# Appendix: Discrete Nyquist theorem for a Boltzmann noise solver, with a SiGe bipolar transistor at zero bias

## Problem

A model SiGe bipolar transistor has a flat-band neutral base of width $W=$ 30 nm and area $A=$ 10⁻⁸ cm² at $T=$ 300 K. All terminals are at zero bias. Electrons in the base are classical, independent minority carriers in a prescribed potential. The model contains no recombination, hole current or series resistance.

Two energy groups $g=1,2$ represent the electrons. Each group has two directions of motion, with speed $u_g$. The following parameters are assumed:

| Quantity | Assumed value |
|---|---|
| total equilibrium electron density $n_b$ | 1000 cm⁻³ |
| group separation $\Delta$ | 60 meV |
| ratio of numbers of states $G_2/G_1$ | 2 |
| speeds $u_1$, $u_2$ | 10⁷ cm/s, 2 × 10⁷ cm/s |
| elastic relaxation rates of direction $\nu_1$, $\nu_2$ | 2 × 10¹³ s⁻¹, 4 × 10¹³ s⁻¹ |
| transition rate $w_{21}$ from group 2 to group 1 | 5 × 10¹² s⁻¹ |

An elastic event reverses the direction at rate $\nu_g/2$. A transition between groups leaves the electron with a random direction.

The base has one interior node. Mesh A places it 10 nm from the emitter edge and 20 nm from the collector edge. Mesh B places it at the centre, 15 nm from both.

(a) Derive the emitter noise spectrum from the discrete equations, for any number of nodes.

(b) Evaluate it at zero frequency, and on both meshes at $f=$ 10¹¹ Hz and 5 × 10¹¹ Hz.

(c) On mesh A, a streaming scheme adds an assumed numerical damping $\lambda=$ 2 × 10¹² s⁻¹ to every flux equation, but no noise source. Find the ratio of computed noise to $4kT\,\mathrm{Re}\,Y$ at the lower frequency.

**Conventions.** Small signals vary as $e^{i\omega t}$, with $\omega=2\pi f$. Spectra are one-sided, $\langle I^2\rangle=\int_0^\infty S_I\,df$. The elementary charge is $q>0$, and $k$ is Boltzmann's constant. The base and collector voltages are held fixed, and the emitter voltage changes by $-v$. The current $I$ is the electron contribution leaving the emitter terminal, so $Y=I/v$ is the emitter input admittance.

## Solution

### 1. Discrete equations

Let $n_g$ be the equilibrium number of electrons of group $g$ per unit length. Node $j$ has a cell of length $\ell_j$ and holds $N_{jg}=n_g\ell_j$ electrons on average. Its relative excess is $\phi_{jg}=\delta N_{jg}/N_{jg}$. A face $f$ lies between neighbouring nodes at distance $d_f$ and carries the particle flux $J_{fg}$, positive towards the collector.

The two directional densities $n_g^\pm$ obey $\partial_t n_g^\pm\pm u_g\partial_x n_g^\pm=0$ during streaming. Their sum and the flux $u_g(n_g^+-n_g^-)$ therefore satisfy two coupled equations. With sums on nodes and fluxes on faces, and with scattering and Langevin sources $\xi$ included, these become

$$
\frac{d\,\delta N_{jg}}{dt}=J_{j-1/2,g}-J_{j+1/2,g}-r_j(\phi_{jg}-\phi_{jg'})+\xi_{jg},
$$

$$
\frac{dJ_{fg}}{dt}=B_{fg}\,(\phi_{\text{left},g}-\phi_{\text{right},g})-\gamma_gJ_{fg}+\xi_{fg},
\qquad B_{fg}=\frac{u_g^2n_g}{d_f}.
$$

Here $g'$ is the other group. Detailed balance, $w_{12}N_{j1}=w_{21}N_{j2}=r_j$, gives the exchange term its form. Reversals at rate $\nu_g/2$ from each direction damp the flux at rate $\nu_g$, and departures to the other group add their own rate. Hence $\gamma_1=\nu_1+w_{12}$ and $\gamma_2=\nu_2+w_{21}$.

The contacts fix $\phi$ at the two edges. The emitter change multiplies the reservoir occupation by $e^{qv/kT}$, so to first order $\phi_E=qv/kT$ for both groups. At the collector edge $\phi=0$.

### 2. Covariance and streaming

Collect all $\delta N_{jg}$ and $J_{fg}$ in a vector $x$:

$$
\frac{dx}{dt}=-(S+L)x+b\,v+\xi,\qquad M=S+L,
$$

where $S$ describes streaming and $L$ scattering.

Independent classical electrons have Poisson statistics. A node population has variance $N_{jg}$. A face cell contains $n_gd_f$ electrons, each contributing $\pm u_g/d_f$ to the flux, so the flux variance is $(u_g/d_f)^2n_gd_f=B_{fg}$. The candidate equilibrium covariance $C$ is thus diagonal, with entries $N_{jg}$ and $B_{fg}$.

Time reversal keeps populations and reverses fluxes. Streaming changes sign under it, so $S$ couples populations to fluxes and has no entries within either set. For a face to the right of a node, the population–flux entry of $SC$ is $+B_{fg}$ and the flux–population entry is $-B_{fg}$. For a face to the left, both signs change. Therefore

$$
SC+CS^{T}=0. \tag{1}
$$

This holds for any node spacing. Equation (1) is the streaming condition that the theorem needs: the discrete streaming is lossless in the equilibrium weight.

### 3. Langevin sources from the same rates

Write $\langle\xi(t)\xi^T(t')\rangle=Q\,\delta(t-t')$. Each kind of independent event contributes its mean rate times the product of the jumps that it causes.

- **Nodes.** Transitions in both directions occur at total rate $2r_j$ and change the two populations by opposite units. The block of $Q$ is $2r_j\begin{pmatrix}1&-1\\-1&1\end{pmatrix}$.
- **Faces, elastic events.** A reversal changes the flux by $2u_g/d_f$ in magnitude. The contribution is $(2u_g/d_f)^2(\nu_g/2)n_gd_f=2\nu_gB_{fg}$.
- **Faces, transitions between groups.** Departures and arrivals have equal mean rates, and each changes the flux by $u_g/d_f$ in magnitude. The contribution is $2(\gamma_g-\nu_g)B_{fg}$.

The face entries add up to $2\gamma_gB_{fg}$. Correlations between population and flux sources cancel when the two directions are summed. Those between the fluxes of different groups vanish because the final direction is random. Comparison with $L$ gives

$$
Q=LC+CL^{T}. \tag{2}
$$

Adding (1) and (2) yields

$$
MC+CM^{T}=Q. \tag{3}
$$

The matrix $M$ is stable. For an eigenvector $x=Cy$ with eigenvalue $\mu$, equations (1) and (2) give $\mathrm{Re}\,\mu\;y^\dagger Cy=\tfrac12y^\dagger Qy\ge0$. Equality would require zero fluxes and equal $\phi$ in both groups. The flux equations would then make $\phi$ constant up to the contacts, where it is zero, so $x$ would vanish. Equation (3) therefore identifies $C$ as the stationary covariance.

### 4. The theorem

The emitter current is $I=c^Tx$, where $c$ has the entry $q$ for each flux at the emitter face and zero elsewhere. The drive enters those same flux equations as $B_{fg}\,qv/kT$, so

$$
b=\frac{Cc}{kT}. \tag{4}
$$

With $R=(i\omega+M)^{-1}$, the admittance and the one-sided spectrum are

$$
Y=\frac{c^TRCc}{kT},\qquad S_I=2\,c^TRQR^\dagger c. \tag{5}
$$

Since the terms $\pm i\omega C$ cancel, (3) can be written as $Q=R^{-1}C+C(R^\dagger)^{-1}$. Multiplication by $R$ from the left and $R^\dagger$ from the right gives $RQR^\dagger=CR^\dagger+RC$. Insertion in (5) gives

$$
\boxed{S_I(\omega)=4kT\,\mathrm{Re}\,Y(\omega)}. \tag{6}
$$

The number of nodes and their spacing are arbitrary. The premises are lossless streaming (1), sources from the scattering rates (2), and a voltage drive conjugate to the measured current (4).

### 5. Rates and zero-frequency noise

Detailed balance fixes the population ratio and the reverse rate:

$$
\rho=\frac{n_2}{n_1}=\frac{G_2}{G_1}e^{-\Delta/kT}=0.196,\qquad w_{12}=\rho\,w_{21}.
$$

Thus $w_{12}=$ 9.82 × 10¹¹ s⁻¹, $\gamma_1=$ 2.10 × 10¹³ s⁻¹ and $\gamma_2=$ 4.50 × 10¹³ s⁻¹. The line densities are $n_1=n_bA/(1+\rho)=$ 8.36 × 10⁻⁶ cm⁻¹ and $n_2=\rho n_1=$ 1.64 × 10⁻⁶ cm⁻¹. Mean populations below one are compatible with the Poisson covariance of independent electrons.

At zero frequency, $\phi$ falls linearly from $\phi_E$ to zero and is equal in both groups, so the exchange term vanishes. With $D_g=u_g^2/\gamma_g$, each face carries the flux $D_gn_g\phi_E/W$. Hence

$$
Y(0)=\frac{q^2}{kT\,W}\sum_gD_gn_g,\qquad S_I(0)=\frac{4q^2}{W}\sum_gD_gn_g.
$$

The node positions have dropped out. The diffusivities are $D_1=$ 4.77 cm²/s and $D_2=$ 8.89 cm²/s. They give $Y(0)=$ 1.12 × 10⁻¹⁶ S and $S_I(0)=$ 1.86 × 10⁻³⁶ A²/Hz.

### 6. Finite frequency

For one interior node, let $d_L$ and $d_R$ be its distances from the emitter and collector edges. Its cell length is $\ell=(d_L+d_R)/2=W/2$. Define

$$
a_g=\frac{u_g^2n_g}{d_L(\gamma_g+i\omega)},\quad
a_g'=\frac{u_g^2n_g}{d_R(\gamma_g+i\omega)},\quad
s_g=i\omega n_g\ell+a_g+a_g'+r .
$$

The flux equations give $J_{Lg}=a_g(\phi_E-\phi_g)$ at the emitter face and $J_{Rg}=a_g'\phi_g$ at the collector face. The node balances become $s_1\phi_1-r\phi_2=a_1\phi_E$ and $s_2\phi_2-r\phi_1=a_2\phi_E$. Solving them and summing $qJ_{Lg}$ gives

$$
Y=\frac{q^2}{kT}\left[a_1+a_2-\frac{s_2a_1^2+2ra_1a_2+s_1a_2^2}{s_1s_2-r^2}\right]. \tag{7}
$$

For mesh A at 10¹¹ Hz, $r=$ 12.3 s⁻¹ and the coefficients, all in s⁻¹, are:

| Group | Re $a_g$ | Im $a_g$ | Re $s_g$ | Im $s_g$ |
|---|---:|---:|---:|---:|
| 1 | 39.8 | −1.19 | 72.0 | 6.09 |
| 2 | 14.6 | −0.204 | 34.2 | 1.24 |

The factor $q^2/kT$ has the unit C²/J, and multiplication by s⁻¹ gives siemens. In the next table, the Langevin column evaluates the second expression in (5) with $Q$ from the event rates. The last column uses (7).

| Mesh | $f$ (Hz) | Re $Y$ (S) | Langevin $S_I$ (A²/Hz) | $4kT\,\mathrm{Re}\,Y$ (A²/Hz) |
|---|---:|---:|---:|---:|
| A | 10¹¹ | 1.15 × 10⁻¹⁶ | 1.91 × 10⁻³⁶ | 1.91 × 10⁻³⁶ |
| A | 5 × 10¹¹ | 1.75 × 10⁻¹⁶ | 2.89 × 10⁻³⁶ | 2.89 × 10⁻³⁶ |
| B | 10¹¹ | 1.14 × 10⁻¹⁶ | 1.89 × 10⁻³⁶ | 1.89 × 10⁻³⁶ |
| B | 5 × 10¹¹ | 1.49 × 10⁻¹⁶ | 2.46 × 10⁻³⁶ | 2.46 × 10⁻³⁶ |

The two noise columns agree on each mesh. At the higher frequency, mesh A gives more noise than mesh B. The Nyquist relation thus tests the consistency of noise and admittance on one mesh; it does not establish mesh convergence of either.

Mesh A is compared with mesh B in the plot of $S_I(f)/S_I(0)$ against frequency, with $W=$ 30 nm, $T=$ 300 K and the assumed rates held fixed. The curves show $4kT\,\mathrm{Re}\,Y$ from (7), and the points show the Langevin results from the table. Each point lies on the curve of its own mesh, while the two curves merge at low frequency and separate as the frequency rises.

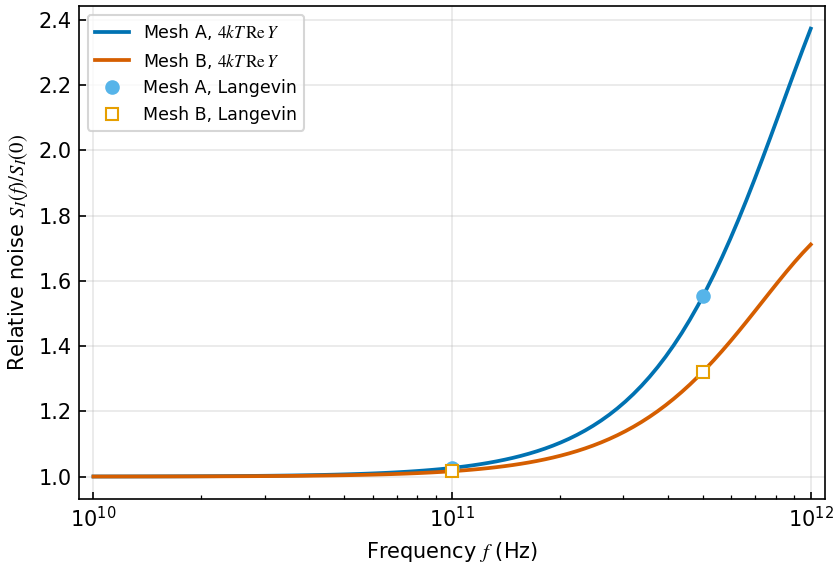

The total current variance shows the same distinction. By the definition of $C$,

$$
\int_0^\infty S_I\,df=c^TCc=\frac{q^2}{d_L}\sum_gu_g^2n_g .
$$

It is larger on mesh A than on mesh B by the factor 1.5, although (6) holds on both.

### 7. Streaming with numerical damping

The added damping replaces $M$ by $M_\lambda=M+\lambda P$, where $P$ selects the fluxes. The drive and the scattering sources remain unchanged. Then

$$
M_\lambda C+CM_\lambda^T=Q+2\lambda PC .
$$

Repeating the steps that led to (6), with $R_\lambda=(i\omega+M_\lambda)^{-1}$ and $Y_\lambda=c^TR_\lambda Cc/kT$, gives

$$
S_{I,\lambda}=4kT\,\mathrm{Re}\,Y_\lambda-4\lambda\,c^TR_\lambda PC R_\lambda^\dagger c. \tag{8}
$$

The subtracted term is nonnegative because $PC$ is diagonal with nonnegative entries. On mesh A at 10¹¹ Hz,

$$
\frac{S_{I,\lambda}}{4kT\,\mathrm{Re}\,Y_\lambda}=0.925.
$$

The solver therefore underestimates the equilibrium noise that belongs to its own admittance. The deficit comes from dissipation in the streaming operator that has no matching Langevin source.